Dear colleague,

Suppose you etch a grating into GaN with ultraviolet fringes. Holes made under a bright fringe can diffuse sideways before they react, so the relief has less contrast than the light. The following problem finds how much less.

## The problem

Two beams of vacuum wavelength $\lambda$ = 325 nm form fringes of period $\Lambda$ = 1 µm and visibility $m$ = 0.9 on a thick n-type sample in an electrolyte at 300 K. The mean intensity entering the sample, after reflection, is $I$ = 10 mW/cm², and the exposure lasts $t$ = 120 s. The band gap of GaN at this temperature is $E_g$ = 3.44 eV (compiled value, Wing 2021).

The remaining parameters are assumed. They define a model of your sample, and the etch results below belong to that model.

| Assumed parameter | Value |
|---|---|
| Attenuation constant of the intensity along the depth, $\alpha$ | 10 µm⁻¹ |
| Hole diffusion coefficient, $D$ | 1 cm²/s |
| Bulk hole lifetime, $\tau$ | 0.4 ns |
| Surface reaction velocity, $s$ | 100 m/s |
| Holes consumed per formula unit dissolved, $\nu$ | 3 |
| Formula units per volume, $n$ | 4 × 10²² cm⁻³ |

1. Derive the etch response $H(K)$, the hole flux into the surface per unit photon flux, for a light pattern of wavenumber $K$.
2. Find the mean etch depth, the groove depth and the relief contrast.
3. Find the range of contrast transfer that a change of $s$ can cover, and the $s$ that gives a transfer of 0.7.
4. Find the period at which the transfer falls to one half.

## Premises

I let the sample fill $z>0$, with $x$ running along the surface across the fringes, and put $K=2\pi/\Lambda$. Each entering photon with energy above the gap makes one hole. With the mean photon flux $\Phi=I\lambda/(hc)$, I take the generation rate per volume to be

$$G(x,z)=\Phi\,\alpha e^{-\alpha z}\,(1+m\cos Kx).$$

The holes are minority carriers at low injection. They move by diffusion, with no electric field, and $D$ and $\tau$ are constants. The electrons are drawn off to a counter-electrode, and neither their removal nor transport in the electrolyte limits the rate.

Holes of density $p$ leave through the surface with the flux $j=s\,p(x,0)$. All of this flux goes into dissolution; there is no separate surface recombination. I take $p$ to be steady, and I compute both the light and the holes for a flat surface at rest, so that the relief does not act back on either. These premises set the range of validity of what follows.

## Solution

### 1. The response

The hole density obeys

$$D\left(\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial z^2}\right)-\frac{p}{\tau}+G=0,\qquad D\,\frac{\partial p}{\partial z}\bigg|_{z=0}=s\,p(x,0),$$

and vanishes far inside the sample. The sign in the boundary condition follows because the diffusion flux toward the surface, along $-z$, is $+D\,\partial p/\partial z$.

The equations are linear, so I write $p=p_0(z)+m\,p_K(z)\cos Kx$. The second derivative in $x$ multiplies the modulated part by $-K^2$. With the diffusion length $L=\sqrt{D\tau}$, this part satisfies

$$D\,(p_K''-\kappa^2p_K)=-\Phi\,\alpha e^{-\alpha z},\qquad \kappa=\sqrt{K^2+1/L^2},$$

with $Dp_K'(0)=s\,p_K(0)$. The mean part $p_0$ is the case $K=0$, for which $\kappa=1/L$. Sideways diffusion thus adds a rate $DK^2$ to the rate $1/\tau$ at which recombination removes the modulation.

The etch rate requires just the surface value of $p_K$. To get it, multiply the equation by $e^{-\kappa z}$ and use

$$e^{-\kappa z}\,(p_K''-\kappa^2p_K)=\frac{d}{dz}\left[e^{-\kappa z}\,(p_K'+\kappa p_K)\right].$$

On integration from zero to infinity the bracket vanishes at the upper limit, which leaves

$$D\,p_K'(0)+D\kappa\,p_K(0)=\Phi\int_0^\infty\alpha e^{-(\alpha+\kappa)z}\,dz=\Phi\,\frac{\alpha}{\alpha+\kappa}.$$

By the boundary condition the left side equals $(s+D\kappa)\,p_K(0)$. Hence

$$\boxed{H(K)\equiv\frac{s\,p_K(0)}{\Phi}=\frac{s}{s+D\kappa}\;\frac{\alpha}{\alpha+\kappa}}$$

The second factor is the absorption profile weighted by $e^{-\kappa z}$: modulation generated deeper than $1/\kappa$ contributes with exponentially reduced weight. The first factor compares the reaction velocity $s$ with the velocity $D\kappa$ at which diffusion and recombination remove modulation from the surface.

The full flux is $j(x)=\Phi\,[H(0)+mH(K)\cos Kx]$. The surface recedes at the speed $j/(\nu n)$, so the depth after the exposure is

$$d(x)=\bar d\,[1+mM(K)\cos Kx],\qquad \bar d=\frac{\Phi H(0)\,t}{\nu n},$$

where

$$\boxed{M(K)=\frac{H(K)}{H(0)}=\frac{s+D/L}{s+D\kappa}\;\frac{\alpha+1/L}{\alpha+\kappa}}$$

I define the relief contrast as $C=(d_{\max}-d_{\min})/(d_{\max}+d_{\min})$, with depths measured from the original surface. Then $C=mM$, so $M$ is the contrast transfer. It is independent of intensity and exposure time. Since $M>0$, the grooves lie under the bright fringes, and since $\kappa$ grows with $K$, $M$ falls monotonically from 1 toward 0 as the period shrinks.

### 2. Your grating

The photon energy $hc/\lambda$ = 3.81 eV exceeds the gap of 3.44 eV, so the light makes holes. The photon flux is

$\Phi$ = (10 mW/cm²)/(6.11 × 10⁻¹⁹ J) = 1.64 × 10¹⁶ cm⁻² s⁻¹.

The diffusion length is $L=\sqrt{D\tau}$ = 0.200 µm, and the wavenumber of the fringes is $K$ = 6.28 µm⁻¹. The two Fourier components then have these values:

| Quantity | Mean part | Modulated part |
|---|---|---|
| $\kappa$ | 5 µm⁻¹ | 8.03 µm⁻¹ |
| $D\kappa$ | 500 m/s | 803 m/s |
| $s/(s+D\kappa)$ | 0.167 | 0.111 |
| $\alpha/(\alpha+\kappa)$ | 0.667 | 0.555 |
| $H$ | 0.111 | 0.0614 |

On average 11.1 % of the holes react, and the rest recombine in the bulk. The mean etch rate is

$\Phi H(0)/(\nu n)$ = (1.82 × 10¹⁵ cm⁻² s⁻¹)/(1.20 × 10²³ cm⁻³) = 0.151 nm/s,

which in 120 s gives a mean depth $\bar d$ = **18.2 nm**.

The transfer is $M$ = 0.0614/0.111 = **0.553**, and the relief contrast is $C=mM$ = **0.498**. The etch reaches 27.2 nm under the bright fringes and 9.13 nm under the dark ones. The groove depth from crest to trough is therefore $2C\bar d$ = **18.1 nm**, and the steepest slope of the profile is $KC\bar d$ = 0.057.

### 3. Changing the reaction velocity

Write $M=M_sM_\alpha$, with

$$M_s=\frac{s+D/L}{s+D\kappa},\qquad M_\alpha=\frac{\alpha+1/L}{\alpha+\kappa}.$$

Here $M_s$ = 0.664 and $M_\alpha$ = 0.832, so the surface factor causes the larger loss. The factor $M_\alpha$ does not contain $s$, while

$$\frac{\partial M_s}{\partial s}=\frac{D\,(\kappa-1/L)}{(s+D\kappa)^2}>0\qquad(K>0).$$

A faster reaction therefore sharpens the relief. As $s$ runs from zero to infinity, $M_s$ rises from $1/(\kappa L)$ to 1, so that

$$\frac{M_\alpha}{\kappa L}<M<M_\alpha .$$

At your period the transfer can range from **0.518** to **0.832**. The upper bound lies below 1 because holes generated at a finite depth spread sideways on their way up, even if the surface consumes each one on arrival.

For a target $M_*$ inside this range, put $r=M_*/M_\alpha$ and solve $M_s=r$:

$$s_*=D\,\frac{r\kappa-1/L}{1-r}.$$

With $M_*$ = 0.7 you have $r$ = 0.841 and $s_*$ = **1.11 km/s**. This also raises $H(0)$ to 0.459, so the same mean depth is reached in 29.0 s.

### 4. The period of half transfer

Return to the original $s$ and put $\sigma=s/D$ = 1 µm⁻¹. The condition $M=1/2$ becomes

$$(\sigma+\kappa)(\alpha+\kappa)=2\,(\sigma+1/L)(\alpha+1/L),$$

a quadratic in $\kappa$ whose positive root is

$$\kappa_{1/2}=\frac12\left[\sqrt{(\alpha-\sigma)^2+8\,(\sigma+1/L)(\alpha+1/L)}-\alpha-\sigma\right].$$

This gives $\kappa_{1/2}$ = 8.65 µm⁻¹, and the period is

$\Lambda_{1/2}=2\pi\big/\sqrt{\kappa_{1/2}^2-1/L^2}$ = **0.890 µm**.

In the limit $s\to\infty$ the condition reduces to $M_\alpha=1/2$, or $\kappa=\alpha+2/L$. Then $K^2=(\alpha+1/L)(\alpha+3/L)$, and the half-transfer period is

$$\Lambda_\infty=\frac{2\pi}{\sqrt{(\alpha+1/L)(\alpha+3/L)}},$$

which equals 0.324 µm. Because $M$ rises with $s$ and falls with $K$, no reaction velocity will give you half transfer at a shorter period in this model; for that you need a larger $\alpha$ or a shorter $L$.

The plot below shows $M$ against the period for the original $s$ = 100 m/s, for $s_*$ = 1.11 km/s and for the limits $s\to0$ and $s\to\infty$, with $\alpha$, $D$ and $\tau$ held at their assumed values. The curve for the original $s$ lies just above the lower limit, so a slower reaction would cost you little contrast, while a faster one can raise the transfer at your period toward 0.832. The crossing of $M=1/2$ then moves from 0.890 µm toward 0.324 µm, where the upper limit stops it.

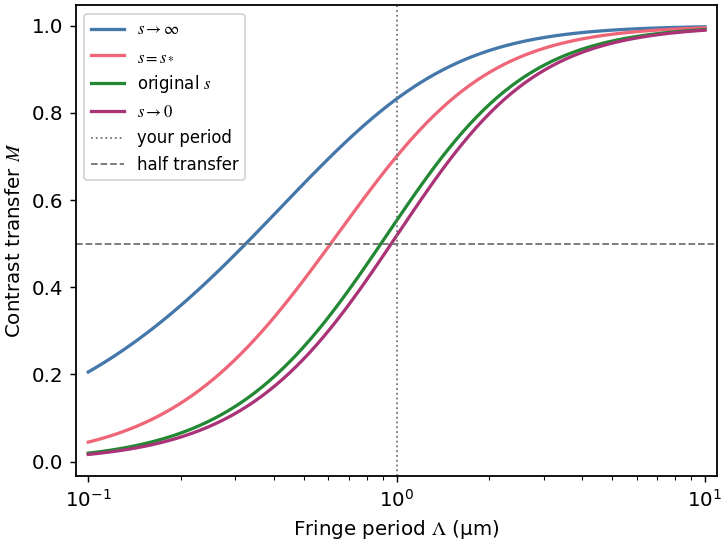

